\section*{Width-step rule for interface electromigration}

\textbf{Rule.} A model Cu line with a CoWP cap carries current $I$ at height $h$. Its width changes from $w_1$ to $w_2$ along the electron flow. Let $Q$ be the volume of Cu transported per unit time, positive along that flow. Then
\begin{equation}
Q(w)=I\left(\frac{a}{h}+\frac{2b}{w}\right),
\end{equation}
where $a$ belongs to the top cap and $b$ to each sidewall. The cap term is independent of width. The accumulation rate at the step, inflow minus outflow, is
\begin{equation}
Q(w_1)-Q(w_2)=2bI\left(\frac1{w_1}-\frac1{w_2}\right).
\end{equation}
For $b>0$ it is negative at a narrowing, where material is lost.

\textbf{Premises.} Atoms drift with the electrons along the cap and two sidewalls alone. Both segments share height, temperature, resistivity and interface properties. Current density is uniform away from the step. Stress and temperature gradients drive no flux there, and corner overlaps are not counted.

\textbf{Inverse problem.} The electrons flow from $w_1=100$ nm to $w_2=40$ nm, with $h=80$ nm and $I=0.2$ mA. The following readings were made for this exercise and rounded. A void at the blocked cathode end of the wide segment grows at $Q_1=3.6\pm0.1$ nm$^3$/s. A void at the step grows at $G=3.9\pm0.2$ nm$^3$/s. The errors are independent standard errors that include rounding; geometry and current are taken as exact. All lost volume appears in these voids. Find $a$, $b$ and $a/b$.

\textbf{Solution formulas.} With $\Delta=1/w_2-1/w_1$ and $r=w_2/(w_1-w_2)$,
\begin{equation}
b=\frac{G}{2I\Delta},\qquad
a=\frac hI\,(Q_1-rG),\qquad
\frac ab=2h\Delta\left(\frac{Q_1}{G}-r\right).
\end{equation}

\textbf{Proof of the rule.} The electron-wind force has magnitude $|Z^*|e\rho j$, where $Z^*$ is the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j=I/(wh)$. With diffusivity $D$, the drift speed is $D|Z^*|e\rho j/(kT)$. Multiplying by the cross-section $\delta w$ of a cap layer of thickness $\delta$ gives $aI/h$, with
\begin{equation}
a=\frac{\delta D|Z^*|e\rho}{kT}.
\end{equation}
The two sidewall layers have total cross-section $2\delta h$. With their own $\delta$, $D$ and $Z^*$ in the same expression for $b$, they carry $2bI/w$. Subtracting the rates on both sides of the step cancels the cap term.

\textbf{Proof of the inversion.} The blocked end receives no atoms, so $Q_1=Q(w_1)$. Volume balance at the step gives $G=Q(w_2)-Q(w_1)=2bI\Delta$, hence $b$. The wide segment's sidewalls carry $2bI/w_1=G/(w_1\Delta)=rG$. Subtracting this from $Q_1$ leaves $aI/h$.

\textbf{Errors.} Since $a$ and $b$ are linear in the readings,
\begin{equation}
\sigma_b=\frac{\sigma_G}{2I\Delta},\qquad
\sigma_a=\frac hI\sqrt{\sigma_Q^2+r^2\sigma_G^2},\qquad
\operatorname{cov}(a,b)=-\frac{hr\sigma_G^2}{2I^2\Delta}.
\end{equation}
The shared reading $G$ correlates them. Differentiating $a/b$ directly with respect to $Q_1$ and $G$ includes this correlation and gives, to first order,
\begin{equation}
\sigma_{a/b}=2h\Delta\frac{Q_1}{G}
\sqrt{\left(\frac{\sigma_Q}{Q_1}\right)^2+\left(\frac{\sigma_G}{G}\right)^2}.
\end{equation}

\textbf{Inferred values.}
\begin{itemize}
\item Cap: $a=400\pm67$ nm$^4$/(mA s).
\item Sidewall: $b=650\pm33$ nm$^4$/(mA s).
\item Ratio: $a/b=0.62\pm0.13$; the correlation coefficient of $a$ and $b$ is $-0.80$.
\end{itemize}
The ratio lies more than two standard errors below 1: in this model the sidewall coefficient exceeds that of the cap.

The total rate $Q(w)$ is compared with its cap part $aI/h$ and its sidewall part $2bI/w$, using the inferred central values of $a$ and $b$ at fixed $h=80$ nm and $I=0.2$ mA. Between $w_1$ and $w_2$ the cap part stays level, so the whole rise of $Q$ towards the narrow segment, which feeds the void at the step, comes from the sidewalls.

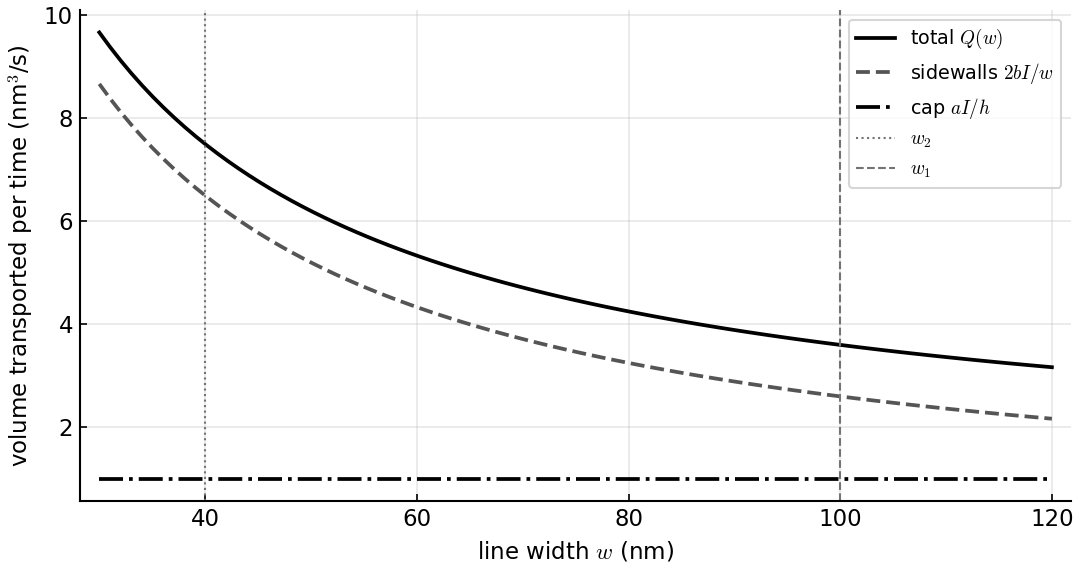

